# Appendix: The quantum rotor model in two dimensions at $N=\infty$ and finite temperature

## Premises and conventions

Temperature $T$ is an energy (Boltzmann's constant is absorbed). Until units are restored, $\hbar=c=1$, where $c$ is the spin-wave velocity. The field $\mathbf n(\mathbf x,\tau)$ has $N$ real components, is periodic in $\tau$ with period $1/T$, and has the weight $e^{-S}$ with

$$S=\frac{N}{2g}\int_0^{1/T}\!d\tau\int d^2x\,\big[(\partial_\tau\mathbf n)^2+(\nabla\mathbf n)^2\big],\qquad \mathbf n^2=1. \tag{1}$$

The derivation uses three premises.

1. $N\to\infty$ at fixed $g$, with the functional integral given by a uniform, static saddle point.
2. Spatial momenta obey $k<\Lambda$, and frequencies are unrestricted.
3. $\Lambda\to\infty$ with $T$ and the distance $1/g-1/g_c$ from the critical coupling held fixed (scaling limit).

## Saddle point

A multiplier $\lambda$ imposes the constraint through the additional term $(N/2g)\int i\lambda(\mathbf n^2-1)$ in $S$. The integral over $\mathbf n$ is then Gaussian. At $i\lambda=m^2$ each component consists of oscillators of frequency $\varepsilon_k=\sqrt{k^2+m^2}$. With the measure normalised so that each oscillator has the partition function $1/[2\sinh(\varepsilon_k/2T)]$, the free energy per area is

$$\frac fN=T\int\!\frac{d^2k}{(2\pi)^2}\ln\!\Big(2\sinh\frac{\varepsilon_k}{2T}\Big)-\frac{m^2}{2g}. \tag{2}$$

The exponent of the remaining integral over $\lambda$ is proportional to $N$, so $f$ must be stationary in $m^2$. Since $\partial\varepsilon_k/\partial m^2=1/(2\varepsilon_k)$,

$$\frac1g=\int\!\frac{d^2k}{(2\pi)^2}\,\frac{\coth(\varepsilon_k/2T)}{2\varepsilon_k}. \tag{3}$$

This is the condition $\langle\mathbf n^2\rangle=1$, because $T\sum_n(\omega_n^2+\varepsilon^2)^{-1}=\coth(\varepsilon/2T)/(2\varepsilon)$ for $\omega_n=2\pi nT$.

For $T>0$ the right side of (3) decreases steadily with $m$. It diverges logarithmically as $m\to0$ and vanishes as $m\to\infty$. Hence there is one solution $m>0$ for every $g>0$.

With $k\,dk=\varepsilon\,d\varepsilon$ and $E=\sqrt{\Lambda^2+m^2}$, the integral is elementary:

$$\frac1g=\frac1{4\pi}\int_m^E\!d\varepsilon\,\coth\frac{\varepsilon}{2T}=\frac{T}{2\pi}\ln\frac{\sinh(E/2T)}{\sinh(m/2T)}. \tag{4}$$

As $\Lambda\to\infty$, $E-\Lambda\to0$ and $2T\ln[2\sinh(E/2T)]-E\to0$. Therefore

$$\frac1g-\frac{\Lambda}{4\pi}=-\frac{T}{2\pi}\ln\!\Big(2\sinh\frac m{2T}\Big). \tag{5}$$

## Zero-temperature parameters

**Disordered side.** At $T=0$ the hyperbolic cotangent is 1. Let $\Delta$ denote the value of $m$ there. Equation (3) becomes

$$\frac1g=\frac{\sqrt{\Lambda^2+\Delta^2}-\Delta}{4\pi}.$$

The right side falls from $\Lambda/4\pi$ at $\Delta=0$ towards zero, so a solution $\Delta>0$ requires $1/g<1/g_c$ with

$$\frac1{g_c}=\frac{\Lambda}{4\pi},\qquad \frac1g-\frac1{g_c}=-\frac{\Delta}{4\pi}, \tag{6}$$

where the second relation holds in the scaling limit.

**Ordered side.** For $1/g>1/g_c$ the constraint at $T=0$ is met by a uniform expectation value $\sigma$ of one component, with $m=0$. The other $N-1$ components each have the propagator $g/(Np^2)$, where $p^2=\omega^2+k^2$. For $N\to\infty$ the constraint reads

$$\sigma^2+g\int_{k<\Lambda}\!\frac{d\omega\,d^2k}{(2\pi)^3}\frac1{\omega^2+k^2}=1
\quad\Longrightarrow\quad \sigma^2=1-\frac g{g_c}.$$

The stiffness $\rho_s$ is defined by the long-wavelength action $\tfrac12\rho_s\int d\tau\,d^2x\,(\partial\hat{\mathbf n})^2$ for the direction $\hat{\mathbf n}$ of the order parameter. A transverse component of $\mathbf n$ is $\sigma$ times that of $\hat{\mathbf n}$, so its propagator is $\sigma^2/(\rho_sp^2)$. Equating this to $g/(Np^2)$ gives

$$\rho_s=\frac{N\sigma^2}{g}=N\Big(\frac1g-\frac1{g_c}\Big). \tag{7}$$

## The thermal mass and the correlation length

Inserting (7) or (6) into (5) and solving for $m$ gives

$$m=2T\,\mathrm{arcsinh}\!\Big[\tfrac12e^{-2\pi\rho_s/(NT)}\Big]\quad(g<g_c), \tag{8}$$

$$m=2T\,\mathrm{arcsinh}\!\Big[\tfrac12e^{\Delta/(2T)}\Big]\quad(g>g_c). \tag{9}$$

At $g=g_c$ both exponentials are 1. Since $\mathrm{arcsinh}\,\tfrac12=\ln\big(\tfrac12+\sqrt{\tfrac54}\big)$,

$$m=2T\ln\varphi,\qquad \varphi=\frac{1+\sqrt5}2, \tag{10}$$

so that $m/T=$ 0.9624.

$m/T$ from (8) and (9) is plotted against $(4\pi/T)(1/g_c-1/g)$, which equals $-4\pi\rho_s/(NT)$ on the ordered side and $\Delta/T$ on the disordered side; the second curve has the zero-temperature mass, 0 or $\Delta$, in place of $m$. The zero-temperature mass has a kink at $g_c$, whereas the thermal mass passes smoothly through it. Away from $g_c$ the thermal mass falls towards zero on the ordered side and approaches $\Delta$ on the disordered side.

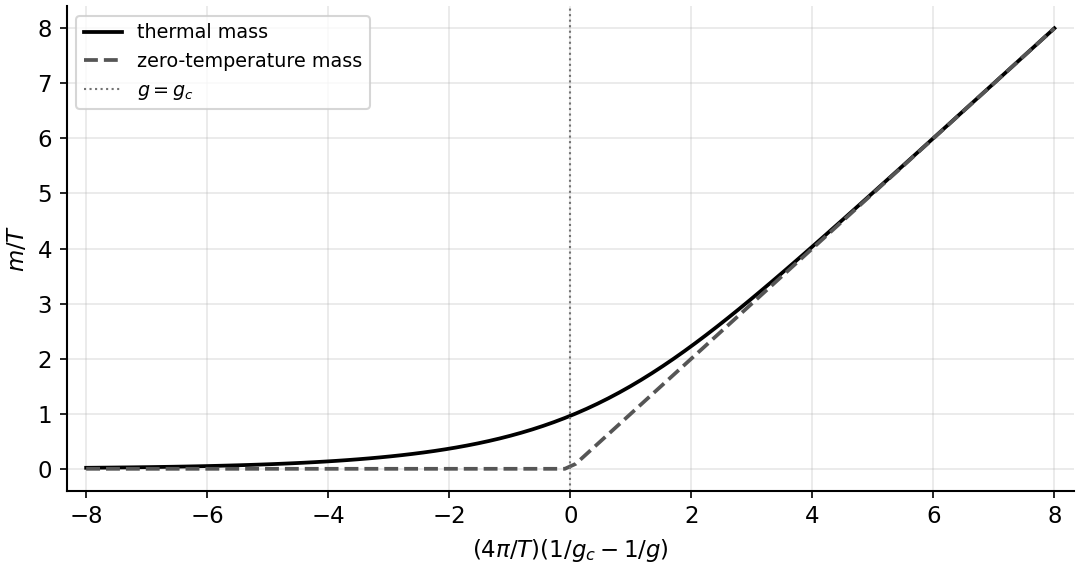

The mass fixes the decay of equal-time correlations. The two-dimensional Fourier transform of $(k^2+M^2)^{-1}$ is $K_0(Mr)/2\pi$, where $K_0$ is the modified Bessel function. Thus, for $r>0$ and with the cutoff removed,

$$\langle n_a(\mathbf r)n_b(0)\rangle=\delta_{ab}\frac{gT}{2\pi N}\sum_nK_0\!\Big(r\sqrt{m^2+\omega_n^2}\Big).$$

Because $K_0(z)\sim\sqrt{\pi/2z}\;e^{-z}$ for large $z$, the term $n=0$ decays most slowly. The correlation length is therefore $\xi=1/m$, or $\xi=\hbar c/m$ with units restored.

In the renormalised classical regime, $T\ll2\pi\rho_s/N$ on the ordered side, the argument of the inverse hyperbolic sine is small. Then $\mathrm{arcsinh}\,u\simeq u$ gives

$$\xi\simeq\xi_{\rm rc}=\frac{\hbar c}{T}\,e^{2\pi\rho_s/(NT)}. \tag{11}$$

Since $\mathrm{arcsinh}\,u<u$ for $u>0$, the full $\xi$ from (8) exceeds $\xi_{\rm rc}$.

## Free energy at the critical coupling

Write $\ln(2\sinh\frac{\varepsilon}{2T})=\frac{\varepsilon}{2T}+\ln(1-e^{-\varepsilon/T})$ in (2). The zero-point part is

$$\int\!\frac{d^2k}{(2\pi)^2}\frac{\varepsilon_k}2=\frac{E^3-m^3}{12\pi}
=\frac{\Lambda^3}{12\pi}+\frac{\Lambda m^2}{8\pi}-\frac{m^3}{12\pi}+O(m^4/\Lambda).$$

At $g=g_c$ the second term cancels $m^2/2g_c=\Lambda m^2/8\pi$. The first is $f(0)/N$, because $m=0$ at $T=0$. With $y=m/T=2\ln\varphi$,

$$\frac{f(T)-f(0)}{NT^3}=-\frac{y^3}{12\pi}+\frac1{2\pi}\int_y^\infty\!dx\,x\ln(1-e^{-x}).$$

Expanding the logarithm and integrating term by term, with $\mathrm{Li}_s(z)=\sum_{n\ge1}z^n/n^s$, gives

$$\frac{f(T)-f(0)}{NT^3}=-\frac1{2\pi}\Big[\frac{y^3}6+y\,\mathrm{Li}_2(e^{-y})+\mathrm{Li}_3(e^{-y})\Big]. \tag{12}$$

To evaluate the bracket, use these identities for $0<x<1$:

$$\mathrm{Li}_2(x)+\mathrm{Li}_2(1-x)=\tfrac{\pi^2}6-\ln x\ln(1-x),$$

$$\mathrm{Li}_2(x)+\mathrm{Li}_2\!\big(\tfrac{-x}{1-x}\big)=-\tfrac12\ln^2(1-x),$$

$$\mathrm{Li}_3(x)+\mathrm{Li}_3(1-x)+\mathrm{Li}_3\!\big(\tfrac{-x}{1-x}\big)=\zeta(3)+\tfrac16\ln^3(1-x)+\tfrac{\pi^2}6\ln(1-x)-\tfrac12\ln x\ln^2(1-x).$$

In each, the two sides agree as $x\to0$ and have equal derivatives. This follows from $\mathrm{Li}_2'(z)=-\ln(1-z)/z$ and $\mathrm{Li}_3'(z)=\mathrm{Li}_2(z)/z$, with the first two identities used in the third. The series also gives $\mathrm{Li}_s(x)+\mathrm{Li}_s(-x)=2^{1-s}\mathrm{Li}_s(x^2)$.

Let $a=1/\varphi$ and $\ell=\ln\varphi$. Then $a^2=1-a=e^{-y}$. The first identity at $x=a$ and the second at $x=a^2$ read

$$\mathrm{Li}_2(a)+\mathrm{Li}_2(a^2)=\tfrac{\pi^2}6-2\ell^2,\qquad \mathrm{Li}_2(a^2)+\mathrm{Li}_2(-a)=-\tfrac12\ell^2.$$

Their sum, with $\mathrm{Li}_2(a)+\mathrm{Li}_2(-a)=\frac12\mathrm{Li}_2(a^2)$, yields

$$\tfrac52\mathrm{Li}_2(a^2)=\tfrac{\pi^2}6-\tfrac52\ell^2\quad\Longrightarrow\quad\mathrm{Li}_2(a^2)=\tfrac{\pi^2}{15}-\ell^2.$$

The third identity at $x=a^2$, with $\mathrm{Li}_3(a)+\mathrm{Li}_3(-a)=\frac14\mathrm{Li}_3(a^2)$, yields

$$\tfrac54\mathrm{Li}_3(a^2)=\zeta(3)+\tfrac56\ell^3-\tfrac{\pi^2}6\ell\quad\Longrightarrow\quad\mathrm{Li}_3(a^2)=\tfrac45\zeta(3)+\tfrac23\ell^3-\tfrac{2\pi^2}{15}\ell.$$

With $y=2\ell$ the bracket in (12) becomes

$$\tfrac43\ell^3+\big(\tfrac{2\pi^2}{15}\ell-2\ell^3\big)+\big(\tfrac45\zeta(3)+\tfrac23\ell^3-\tfrac{2\pi^2}{15}\ell\big)=\tfrac45\zeta(3).$$

Restoring units, the thermal free energy per area at $g=g_c$ is

$$f(T)-f(0)=-\frac45\,N\,\frac{\zeta(3)\,T^3}{2\pi(\hbar c)^2}. \tag{13}$$

## Illustration: a model layered antiferromagnet

Consider a model antiferromagnet of the copper-oxide kind with uncoupled layers. In each layer the direction of the staggered magnetisation is assumed to follow (1) with $N=3$, and the leading large-$N$ formula is evaluated at this $N$. The stiffness $\rho_s=$ 25 meV and the spin-wave velocity $c=$ 1.2 × 10⁵ m/s are assumed parameters. Since $m>0$ at every $T>0$, the model has no order at the chosen temperature of 350 K.

The thermal energy is 30.2 meV, below $2\pi\rho_s/N=$ 52.4 meV. The exponential in (8) is 0.176, so

- the thermal mass is $m=$ 5.31 meV;
- the correlation length is $\xi=\hbar c/m=$ 14.9 nm.

The renormalised classical form (11) gives 14.9 nm, which is smaller than $\xi$ by 0.13 percent. At this temperature the model layer is therefore described by (11) to that accuracy relative to (8).